The ħ² correction to the classical free energy of a crystal

1. What we are after

Take N movable atoms in a crystalline metal line. Each atom stays near its own lattice site, so the atoms are labelled by site and no exchange of identical particles enters. The atoms at the edge of the movable region are bonded to clamped atoms, which fixes the volume and removes free translation of the whole crystal.

Conventions: the 3N Cartesian coordinates are x_a with momenta p_a, and m_a is the mass of the atom to which coordinate a belongs. The Hamiltonian is H = Σ_a p_a²/(2m_a) + V(x). Subscripts on V are derivatives: V_a = ∂V/∂x_a and V_ab = ∂²V/∂x_a∂x_b. Further, k is Boltzmann's constant, β = 1/(kT), h = 2πħ, and ω is an angular frequency.

The classical partition function and free energy are

Z_cl = h^(−3N) ∫dp dx exp{−β[Σ_a p_a²/(2m_a) + V]},   F_cl = −kT ln Z_cl.

Angle brackets ⟨…⟩ on a function of position mean the classical average with weight exp(−βV). The claim, through order ħ², is

F = F_cl + [ħ²/(24(kT)²)] Σ_a ⟨V_a²⟩/m_a
  = F_cl + [ħ²/(24kT)] Σ_a ⟨V_aa⟩/m_a.

Grouping the three coordinates of each atom i turns the sums into Σ_i ⟨|∇_i V|²⟩/m_i and Σ_i ⟨∇_i²V⟩/m_i.

Pause and predict. Does the correction raise or lower F?

Answer. It cannot lower F, because the first form is a sum of squares divided by positive masses. It raises F whenever some force has a nonzero mean square.

2. Why the two forms agree

Integrate the derivative of V_a exp(−βV) over x_a. If the surface term vanishes,

0 = ∫dx ∂/∂x_a [V_a exp(−βV)] = ∫dx (V_aa − βV_a²) exp(−βV).

Dividing by ∫dx exp(−βV) gives

⟨V_aa⟩ = β⟨V_a²⟩.   (identity I)

The mean curvature is thus the mean square force divided by kT, and this converts one form of the claim into the other. What remains is the coefficient 1/24.

3. First derivation: plane waves and the Bloch equation

Step 1. Evaluate the trace in plane waves. With p·x = Σ_a p_a x_a,

Z = Tr exp(−βH) = h^(−3N) ∫dp dx u,
u = exp(−ip·x/ħ) exp(−βH) exp(ip·x/ħ).

Here p is a set of numbers, and exp(−βH) acts on the plane wave to its right. Moving the plane wave through H replaces the operator −iħ∂_a by p_a − iħ∂_a, where ∂_a = ∂/∂x_a. Therefore u obeys

∂u/∂β = −[E − iħ Σ_a (p_a/m_a)∂_a − ħ² Σ_a ∂_a²/(2m_a)] u,
E = Σ_a p_a²/(2m_a) + V,

with u = 1 at β = 0.

Step 2. Take out the classical factor by writing u = exp(−βE) w. Each derivative now also acts on exp(−βV), and the result is

∂w/∂β = Σ_a (iħp_a/m_a)(∂_a w − βV_a w)
  + Σ_a [ħ²/(2m_a)](∂_a²w − 2βV_a ∂_a w − βV_aa w + β²V_a² w).

The starting value is w = 1 at β = 0. Expand w = 1 + ħw₁ + ħ²w₂ + ….

Pause and predict. Which power of the momenta appears in w₁, and what does that imply for its contribution to Z?

Answer. At first order ∂w₁/∂β = −iβS with S = Σ_a p_aV_a/m_a. Integration gives

w₁ = −(i/2)β²S.

This is odd in the momenta, while the Maxwell weight is even. Its contribution to Z is zero.

Step 3. Collect the terms of order ħ²:

∂w₂/∂β = Σ_a (ip_a/m_a)(∂_a w₁ − βV_a w₁) + Σ_a (β²V_a² − βV_aa)/(2m_a).

Inserting w₁, the first bracket gives two pieces:

Σ_a (ip_a/m_a) ∂_a w₁ = (β²/2) Σ_ab p_a p_b V_ab/(m_a m_b),
−iβS w₁ = −(β³/2) S².

Integrating over β from zero,

w₂ = (β³/6) Σ_ab p_a p_b V_ab/(m_a m_b) − (β⁴/8) S²
  + Σ_a [β³V_a²/(6m_a) − β²V_aa/(4m_a)].

Step 4. Average over the Maxwell distribution, for which the mean of p_a p_b is m_a/β if a = b and zero otherwise. The first term becomes β²V_aa/(6m_a), summed over a, and the second becomes −β³V_a²/(8m_a), summed over a. Adding the rest,

mean of w₂ over p = Σ_a (1/m_a) [(1/6 − 1/4) β²V_aa + (1/6 − 1/8) β³V_a²]
  = Σ_a (1/m_a) [−β²V_aa/12 + β³V_a²/24].

Pause and predict. The two terms have opposite signs. Which one wins after the average over positions?

Answer. By identity I, β³⟨V_a²⟩ = β²⟨V_aa⟩. The bracket therefore averages to (−1/12 + 1/24)β²⟨V_aa⟩ = −β²⟨V_aa⟩/24, and

Z = Z_cl [1 − (ħ²β²/24) Σ_a ⟨V_aa⟩/m_a].

Step 5. Take −kT times the logarithm. Through order ħ², ln(1 − ε) = −ε, so

F = F_cl + (ħ²β/24) Σ_a ⟨V_aa⟩/m_a.

This is the curvature form of the claim, and identity I supplies the force form.

4. Second derivation: the spread of a closed path

Step 1. Start afresh from the imaginary-time path integral. The partition function is a sum over closed paths x(τ) of duration βħ, each weighted by

exp{−(1/ħ) ∫₀^(βħ) dτ [Σ_a (m_a/2)(dx_a/dτ)² + V(x(τ))]}.

Split each path into its time average X, the centroid, and a remainder ξ(τ) whose time average is zero:

x_a(τ) = X_a + ξ_a(τ),   ξ_a(τ) = Σ_(n≠0) c_(a,n) exp(iν_n τ),   ν_n = 2πn/(βħ).

Because ξ_a is real, c_(a,−n) is the complex conjugate of c_(a,n).

Step 2. Find the spread of the free paths. The kinetic part of the weight is

exp[−β Σ_a m_a Σ_(n≥1) ν_n² |c_(a,n)|²].

The real and imaginary parts of c_(a,n) are independent Gaussian variables, each with variance 1/(2βm_aν_n²). The mean of |c_(a,n)|² is their sum, 1/(βm_aν_n²).

Pause and predict. Will a heavier atom have a wider or a narrower path, and how will the width change on heating?

Answer. Add the contributions of n and −n:

mean of ξ_a² = 2 Σ_(n≥1) 1/(βm_aν_n²) = [βħ²/(2π²m_a)] Σ_(n≥1) 1/n² = βħ²/(12m_a),

where Σ 1/n² = π²/6 was used. The free path narrows with growing mass and with growing temperature.

Step 3. Expand the potential about the centroid. The linear term integrates to zero because ξ has zero time average:

(1/ħ)∫₀^(βħ) dτ V = βV(X) + (1/(2ħ)) Σ_ab V_ab(X) ∫₀^(βħ) dτ ξ_a ξ_b + ….

Different coordinates fluctuate independently in the free-path weight, so the terms with a ≠ b average to zero. Each ξ is of order ħ. Averaging the potential factor over ξ therefore gives, through order ħ²,

exp[−βV(X)] {1 − (β/2) Σ_a V_aa(X) βħ²/(12m_a)}
  = exp[−βV(X)] {1 − (ħ²β²/24) Σ_a V_aa(X)/m_a}.

Step 4. Fix the normalisation. For V = 0 the weight does not depend on X, and the free-particle partition function per unit length of each coordinate is [m_a/(2πβħ²)]^(1/2). The classical momentum integral h^(−1)∫dp exp[−βp²/(2m_a)] has the same value. The prefactor is thus that of Z_cl, and integration over X gives

Z = Z_cl [1 − (ħ²β²/24) Σ_a ⟨V_aa⟩/m_a].

Taking −kT ln Z yields F = F_cl + (ħ²β/24) Σ_a ⟨V_aa⟩/m_a once more. Here the coefficient comes from one half of the curvature times the variance βħ²/(12m_a), and identity I is not needed to reach it.

5. What each route assumes

Both routes assume site-labelled atoms, a potential that depends on positions alone, constant masses, thermal equilibrium at fixed volume, and convergent classical averages. Both treat the result as a power series in ħ, with integration carried out term by term.

The plane-wave route assumes that V has the derivatives in w₁ and w₂. It yields a mixture of curvature and squared force, so it also needs the vanishing surface term behind identity I to reach the single-term result.

The path route assumes that V can be expanded about the centroid to the order kept, and it uses the Gaussian weight of free closed paths. It yields the curvature form directly. The surface condition enters when that form is rewritten with squared forces.

6. The harmonic crystal

Let V be quadratic in the displacements, with all 3N mode frequencies ω_s positive. The second derivatives are then constants. The mass-weighted matrix V_ab/√(m_a m_b) has eigenvalues ω_s², and its trace is

Σ_a V_aa/m_a = Σ_s ω_s² = 3Nμ₂,

where μ₂ is the mean of ω² over the modes. Hence

F = F_cl + 3Nħ²μ₂/(24kT) = F_cl + Nħ²μ₂/(8kT).

The correction needs a trace, not the separate frequencies.

Pause and predict. At fixed V, how does F reveal the kinetic energy?

Answer. Vary a mass. Since ∂H/∂m_i = −K_i/m_i, where K_i is the kinetic energy operator of atom i, and ∂F/∂m_i is the thermal average of ∂H/∂m_i, the mean kinetic energy of atom i is −m_i ∂F/∂m_i. The classical part of F contains −(3/2)kT ln m_i and gives (3/2)kT. The correction belonging to atom i scales as 1/m_i, so the operation returns it unchanged. Averaged over the atoms,

⟨K⟩ per atom = (3/2)kT + ħ²μ₂/(8kT),

where ⟨K⟩ denotes the quantum thermal average.

For the heat capacity use U = ∂(βF)/∂β. The correction to βF is Nħ²μ₂β²/8, so the correction to U is Nħ²μ₂/(4kT). Half of it is kinetic, by the previous result, and the other half is potential. Differentiating with respect to T at fixed volume,

C_V = 3Nk [1 − ħ²μ₂/(12(kT)²)].

7. A worked model metal line

Consider a model face-centred cubic metal with atoms of mass 63.55 amu. Each atom is joined to its 12 nearest neighbours by unstretched central springs of assumed force constant κ = 2 eV/Å². A spring along the unit vector n between atoms i and j has energy (κ/2)[n·(u_i − u_j)]², where u is a displacement.

Pause and predict. What is μ₂ in terms of κ and the mass m?

Answer. Each spring adds κ to the sum of the three second derivatives for atom i, so ∇_i²V = 12κ. Dividing by 3m gives μ₂ = 4κ/m. Edge atoms obey the same count, since their clamped neighbours are joined by the same springs.

For this model ħ√μ₂ = 22.9 meV. At 300 K, kT = 25.9 meV, and the results are:

Free energy correction per atom: 2.54 meV
Classical kinetic energy per atom: 38.8 meV
Corrected kinetic energy per atom: 41.3 meV
C_V/(3Nk): 0.934

A small case tests the free energy. Let two neighbouring atoms move and clamp all others. Motion along their common bond gives ω² = 3κ/m and 5κ/m, and the four remaining modes have ω² = 4κ/m. The mean is again 4κ/m.

For a harmonic mode the quantum free energy is kT ln[2 sinh(ħω/(2kT))] and the classical one is kT ln[ħω/(kT)]. Summing the difference over the six modes and dividing by two gives 2.53 meV per atom. The ħ² formula gives 2.54 meV, which agrees within 1 percent.

The ħ² formula is compared here with the full harmonic result for the two movable atoms, as the free energy correction per atom against temperature, with κ = 2 eV/Å² and m = 63.55 amu held fixed. The curves nearly coincide at 300 K and separate on cooling, where the ħ² formula overestimates the correction.

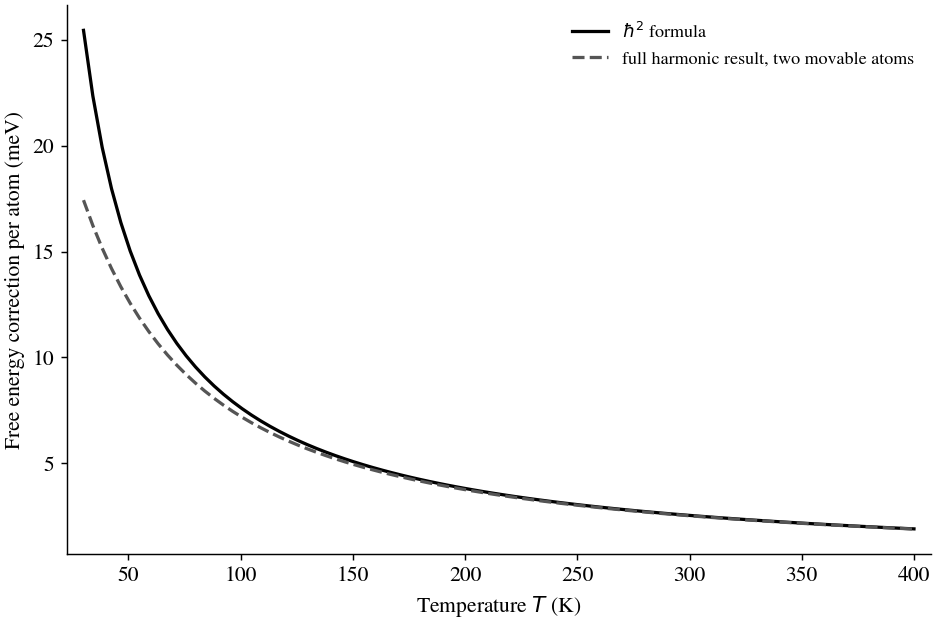

8. Last prediction

Keep the springs and the temperature, but double every mass. What happens to the correction in F?

Answer. The trace Σ_a V_aa/m_a is halved, so μ₂ and the correction are halved as well. For the model above it falls to 1.27 meV per atom.